\section*{Equilibrium thickness of a strained wetting layer}

\textbf{Question.} A film material is deposited on the (100) face of a thick cubic substrate. It forms a coherent, strained layer of thickness $h$, which may coexist with relaxed islands of the same material. Derive the equilibrium thickness of the layer, prove that it minimises the energy, and evaluate it for a model of Ge on Si(100).

\subsection*{Premises and conventions}

\begin{enumerate}
\item The thickness $h$ is a continuous variable. All areal energies refer to unit substrate area, and the energy zero of the film material is its unstrained bulk crystal. Configurational entropy is omitted.
\item The layer is coherent with a rigid substrate. Its in-plane strain is $e$ along both cube axes, negative for compression, and its top face is free of stress. Linear elasticity holds.
\item The surface and interface energy of the layer is $\gamma_\infty + A\,\mathrm{e}^{-h/l}$, with $A>0$ and $l>0$. Here $\mathrm{e}$ in upright type is the base of natural logarithms. The bare substrate has the energy $\gamma_\infty+A$, so $A$ is the energy per area gained by covering it with a thick layer, before strain is counted.
\item The islands are fully relaxed, compact and large. For islands of linear size $L$ and areal density $n$, the volume per area scales as $v\propto nL^3$, while their footprint and surface area scale as $nL^2\propto v/L$. Both vanish for $L\to\infty$ at fixed $v$. In this limit the islands add no energy, and the layer energy counts over the whole substrate.
\end{enumerate}

\subsection*{(a) Strain energy per volume \hfill [5 marks]}

Let $t$ be the strain normal to the layer. Coherence sets the in-plane shear to zero. The other shear strains enter the cubic energy density as squares with the positive coefficient $C_{44}/2$, so they vanish at the minimum. What remains is
\begin{equation}
u=\tfrac12 C_{11}\left(2e^2+t^2\right)+C_{12}\left(e^2+2et\right).
\end{equation}
Completing the square in $t$ gives
\begin{equation}
u=\tfrac12 C_{11}\left(t+\frac{2C_{12}}{C_{11}}\,e\right)^2
+\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e^2 .
\end{equation}
The free top face lets $t$ adjust until the square vanishes, hence $t=-2C_{12}e/C_{11}$. The stored energy per volume is therefore
\begin{equation}
w=Me^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .
\end{equation}
Mechanical stability of a cubic crystal requires $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$. Since $3C_{11}=2(C_{11}-C_{12})+(C_{11}+2C_{12})$, also $C_{11}>0$. Thus $M>0$, and $w>0$ for $e\neq0$.

The factor in $w=Me^2$ is 1 and not $\tfrac12$: each of the two in-plane directions carries the stress $\sigma=Me$ and contributes $\tfrac12\sigma e$.

\subsection*{(b) Energy of layer and islands \hfill [4 marks]}

Let $H$ be the total film volume per substrate area, and $v$ the part of it held in islands. Conservation of material gives
\begin{equation}
H=h+v,\qquad 0\le h\le H .
\end{equation}
The layer stores the strain energy $wh$ per area. By premises 1 and 4 the islands contribute zero. The total energy per area is then
\begin{equation}
G(h)=\gamma_\infty+A\,\mathrm{e}^{-h/l}+wh .
\end{equation}
The second term favours a thick layer and the third a thin one.

\subsection*{(c) Coexistence condition \hfill [4 marks]}

Suppose that both layer and islands are present, so $0<h<H$. Moving a volume $\mathrm{d}h$ per area from the islands to the layer changes the energy by
\begin{equation}
\mathrm{d}G=\left(w-\frac{A}{l}\,\mathrm{e}^{-h/l}\right)\mathrm{d}h .
\end{equation}
Both signs of $\mathrm{d}h$ are allowed. If the bracket were nonzero, one sign would lower the energy. At equilibrium the bracket therefore vanishes:
\begin{equation}
\frac{A}{l}\,\mathrm{e}^{-h^*/l}=w .
\end{equation}
Multiplied by the atomic volume, this condition states that an atom has the same chemical potential in the layer and in a relaxed island. Taking the logarithm and inserting $w=Me^2$ gives
\begin{equation}
\boxed{\,h^*=l\,\ln\frac{A}{l\,M e^2}\,}
\end{equation}
The argument of the logarithm is dimensionless, because $A$ is an energy per area and $lMe^2$ is a length times an energy per volume. The solution is positive if $A>lMe^2$, and islands are present if $H>h^*$.

\subsection*{(d) Proof of the minimum and limiting cases \hfill [5 marks]}

Write $s=(h-h^*)/l$. The coexistence condition gives $A\,\mathrm{e}^{-h^*/l}=lw$, so $A\,\mathrm{e}^{-h/l}=lw\,\mathrm{e}^{-s}$. Subtracting the energies at $h$ and $h^*$ yields
\begin{equation}
G(h)-G(h^*)=lw\left(s+\mathrm{e}^{-s}-1\right).
\end{equation}
The bracket is zero at $s=0$. Its derivative $1-\mathrm{e}^{-s}$ has the sign of $s$, so the bracket is positive for every $s\neq0$. Hence $h^*$ is the unique global minimum whenever it lies in the allowed range. The remaining cases follow from the sign of $G'(h)=w-(A/l)\,\mathrm{e}^{-h/l}$.

\begin{itemize}
\item If $A>lw$ and $H\le h^*$, then $G'<0$ for $0\le h<H$. All material stays in the layer: $h=H$ and $v=0$.
\item If $A>lw$ and $H>h^*$, the layer has the thickness $h^*$. Further deposition leaves it unchanged, and the islands hold $v=H-h^*$.
\item If $A\le lw$, then $G'>0$ for all $h>0$. The minimum is at $h=0$, and all material goes into islands.
\end{itemize}

The dependence on strain follows by separating the logarithm:
\begin{equation}
h^*=l\,\ln\frac{A}{lM}-2l\,\ln|e| .
\end{equation}
The sign of the strain has no effect within linear elasticity. If $H\ge h^*$ and $A>4lMe^2$ hold for the original strain, doubling $|e|$ thins the layer from $h^*$ to $h^*-2l\ln2>0$.

\subsection*{(e) Numerical illustration: a model of Ge on Si(100) \hfill [4 marks]}

The compiled elastic constants of Ge are $C_{11}=129$ GPa and $C_{12}=48$ GPa (Råsander 2015). They give
\begin{equation}
M=141\ \text{GPa}.
\end{equation}
The other parameters of the model are assumed: an in-plane strain $e=-0.04$, a wetting energy $A=0.6$ J/m$^2$ and a decay length $l=0.2$ nm. The stored energy density is
\begin{equation}
w=Me^2=0.226\ \text{GPa},\qquad 1\ \text{GPa}=1\ \text{GJ/m}^3 .
\end{equation}
The product $lw$ is 0.0452 J/m$^2$. It is smaller than $A$, so a wetting layer exists. With $A/(lw)=13.3$ its thickness is
\begin{equation}
h^*=l\,\ln\frac{A}{lw}=0.517\ \text{nm}.
\end{equation}

For a deposit of $H=1.5$ nm, which exceeds $h^*$, the islands hold the volume per area
\begin{equation}
v=H-h^*=0.983\ \text{nm}.
\end{equation}
Compared with a uniform strained layer containing the whole deposit, coexistence lowers the energy by
\begin{equation}
G(H)-G(h^*)=lw\left(\frac{v}{l}+\mathrm{e}^{-v/l}-1\right)=0.177\ \text{J/m}^2 .
\end{equation}
The thickness and the energy gain belong to the model, since they rest on the assumed $e$, $A$ and $l$.

The minimisation of part (d) is illustrated by plotting $G(h)-\gamma_\infty$ and its two terms up to $h=H=1.5$ nm, with $M=141$ GPa, $e=-0.04$, $A=0.6$ J/m$^2$ and $l=0.2$ nm held fixed. The falling wetting term and the rising strain term add up to a curve with a single minimum at $h^*=0.517$ nm. Beyond it the energy climbs towards that of the uniform strained layer at $h=H$.

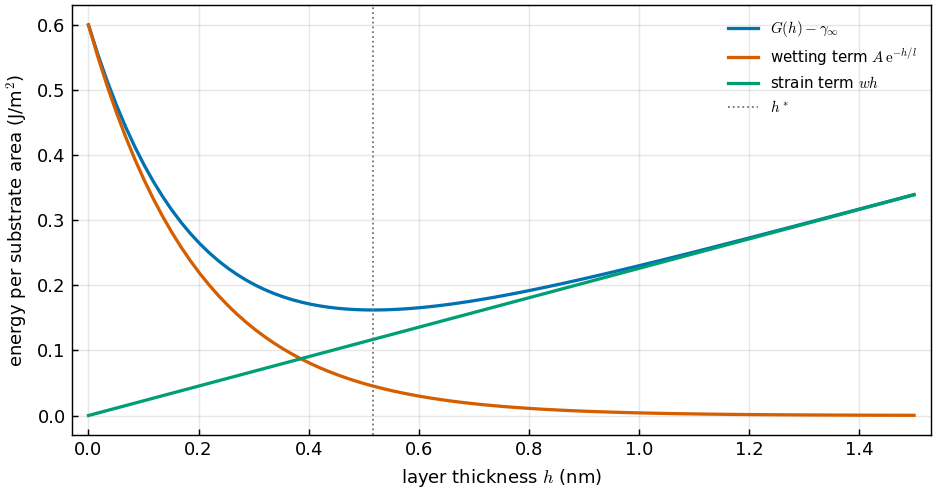

